# Recovering local power from a thin-die temperature map

An infrared camera supplies the temperature of each pixel, and the task is to find the power released beneath it. Nine pixels are enough to solve this problem in closed form, including the noise. Try each **Predict** question before reading on.

## 1. From temperature to power

Let $T$ be the steady temperature rise above the coolant and $q$ the heat generated in the die per unit area. The premises are:

- $T$ is uniform through the thickness $t$.
- The conductivity $k$, the thickness $t$ and the cooling coefficient $h$ are constant and known.
- Cooling removes the flux $hT$ per unit area.

The heat current per unit width within the sheet is $-kt\nabla T$. Its divergence plus the cooling flux equals the generation:

$$q=hT-kt\nabla^2T .$$

Now divide the die into square pixels of pitch $p$, each with one temperature. A link between neighbours has cross-section $pt$ and length $p$, so its conductance is $k(pt)/p=kt$. Dividing the energy balance of pixel 0 by its area $p^2$ gives

$$q_0=hT_0+g\sum_{j=1}^{4}(T_0-T_j),\qquad g=\frac{kt}{p^2}.$$

The sum contains the five-point Laplacian with its sign reversed. One dimensionless number compares cooling with lateral conduction:

$$\beta=\frac hg=\frac{hp^2}{kt}.$$

## 2. The smallest grid

Let the pattern repeat periodically in both directions, so that no pixel lies at an edge.

**Predict.** Is a $2\times2$ repeating cell large enough to give the noise of a five-point stencil?

It is not. The left and right neighbours are then the same pixel, as are the upper and lower ones. Two readings enter with coefficient $-2$ instead of four with $-1$. For $\beta\to0$ the sum of squared coefficients is $4^2+2\cdot2^2=24$, whereas five distinct pixels give $4^2+4\cdot1^2=20$. A $1\times1$ cell has no temperature differences at all. The smallest periodic square cell with five distinct stencil pixels is therefore $3\times3$.

## 3. One hot pixel, solved in closed form

Heat the centre pixel of each cell with flux $Q$ and leave the other eight unheated. By symmetry there are three temperatures: $T_c$ at the centre, $T_e$ at its four side neighbours and $T_d$ at the four diagonal pixels.

**Predict.** Which neighbours does a side pixel have?

It touches the centre, two diagonal pixels and, through the periodic boundary, another side pixel. A diagonal pixel touches two side pixels and two diagonal ones. The balances are

$$(\beta+4)T_c-4T_e=Q/g,$$
$$(\beta+3)T_e-T_c-2T_d=0,$$
$$(\beta+2)T_d-2T_e=0.$$

The third equation gives $T_d=2T_e/(\beta+2)$. The second then gives $T_c=T_e(\beta^2+5\beta+2)/(\beta+2)$. Substitution into the first yields

$$T_c=\frac{Q}{g}\frac{\beta^2+5\beta+2}{D},\quad
T_e=\frac{Q}{g}\frac{\beta+2}{D},\quad
T_d=\frac{Q}{g}\frac{2}{D},$$

with $D=\beta(\beta+3)(\beta+6)$.

As a check, $T_c+4T_e+4T_d=Q/h$: cooling removes all the heat supplied.

Take a model semiconductor die of thickness 75 µm, with an assumed conductivity of 50 W/(m K) and an assumed cooling coefficient of 1000 W/(m² K). The pixel pitch is 250 µm and the hot-pixel flux is 50 W/cm². Then $g=$ 6 W/(cm² K) and $\beta=$ 0.0167.

| Pixel | Temperature rise (K) |
|---|---:|
| Centre | 57.40 |
| Side neighbour | 55.55 |
| Diagonal | 55.10 |

**Predict.** At the hot pixel, which term carries more of the recovered power: $hT_c$ or the temperature differences?

The cooling term contributes 5.74 W/cm², and the lateral term $4g(T_c-T_e)$ contributes 44.3 W/cm². Most of the answer comes from a difference of 1.84 K, and this is where pixel noise enters.

## 4. Add the camera noise

Let each reading be $T_i+n_i$, where the errors $n_i$ are independent, have zero mean and share the standard deviation $\sigma$. The recovery formula is linear, so the flux error at pixel 0 is

$$\delta q_0=g\left[(\beta+4)n_0-n_1-n_2-n_3-n_4\right].$$

**Predict.** Do the minus signs reduce the noise?

They do not, because variances add with squared coefficients:

$$\sigma_q=g\sigma\sqrt{(\beta+4)^2+4}
=\frac{kt\sigma}{p^2}\sqrt{20+8\beta+\beta^2}.$$

This is the exact flux noise of the nine-pixel model. As $\beta\to0$ it becomes

$$\sigma_q\to\sqrt{20}\,\frac{kt\sigma}{p^2}.$$

The error of this limit can be bounded. Since $8<2\sqrt{20}$, the radicand is smaller than $(\sqrt{20}+\beta)^2$, and hence

$$\sqrt{20}\,g\sigma<\sigma_q<\sqrt{20}\,g\sigma+h\sigma .$$

For $\sigma=$ 0.05 K, the full expression gives 1.346 W/cm² and the limiting form gives 1.342 W/cm². The full value is higher by 0.33 percent. The hot-pixel flux equals 37.1 standard deviations.

The flux noise falls steeply as the pixels grow, first along the limiting form and then levelling off towards $h\sigma$, the noise of the cooling term alone. The plot shows $\sigma_q$ against the pitch $p$, with $t=$ 75 µm, $k=$ 50 W/(m K), $h=$ 1000 W/(m² K) and $\sigma=$ 0.05 K held fixed. At the pitch of this die the two curves nearly coincide.

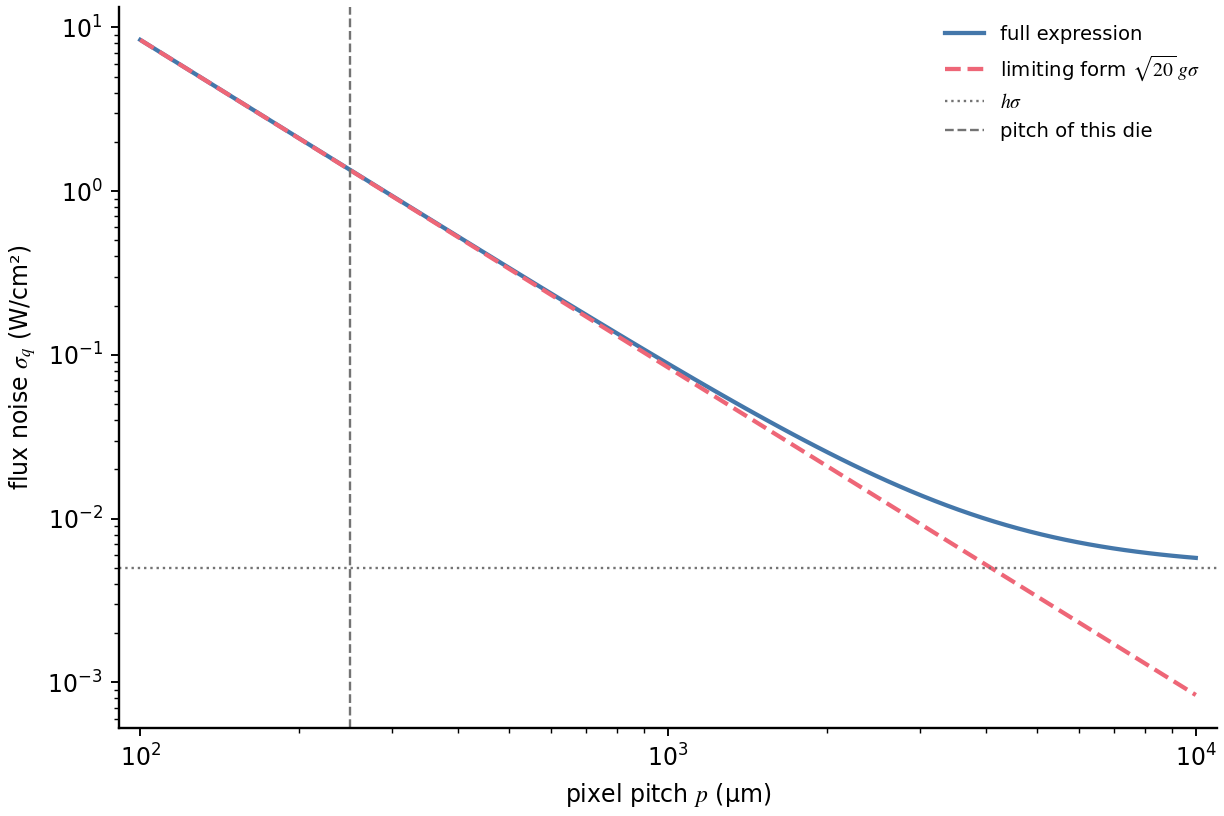

## 5. Compare with a larger map and a continuous sheet

**Predict.** Does the pixel noise change if the map has many more pixels?

It does not. An interior pixel still uses five distinct readings with the same coefficients, so the formula for $\sigma_q$ holds unchanged under the same noise premises.

The signal needs more care. The nine-pixel network has one temperature per pixel, and its energy balance is exact. A continuous sheet also varies between the sampling points. For a temperature component $\cos(Kx)$ sampled at pitch $p$, the five-point Laplacian equals the true Laplacian multiplied by

$$S=\frac{2-2\cos(Kp)}{(Kp)^2}.$$

For a period of three pitches, $S=27/(4\pi^2)=$ 0.684. For a period of twelve pitches, $S=$ 0.977. As the period grows at fixed pitch, $S\to1$. The noise formula thus carries over to point samples of a continuous sheet, while the recovered lateral power of each such component is multiplied by $S$.

## 6. Total power behaves differently

**Predict.** Average the recovered flux over all nine pixels. Is its noise $\sigma_q/3$?

That would require independent flux errors, but neighbouring stencils share readings. In the sum over the cell, each $n_i$ appears once with coefficient $\beta+4$ and four times with coefficient $-1$. The total coefficient is $\beta$, so the lateral terms cancel:

$$\sigma_{\bar q}=\frac{g\beta\sigma}{3}=\frac{h\sigma}{3}.$$

The model gives 0.00167 W/cm², whereas the independent-error estimate would be 0.449 W/cm². The noise amplified by the Laplacian moves power between pixels without changing the total.

## 7. Final check

**Predict.** Halve the pitch and keep $\sigma$ fixed. By what factor does the pixel flux noise grow?

The prefactor $g$ grows fourfold and $\beta$ falls to $\beta/4$. The factor is

$$4\sqrt{\frac{20+2\beta+\beta^2/16}{20+8\beta+\beta^2}},$$

which is 3.990 for this die. It tends to 4 as $\beta\to0$.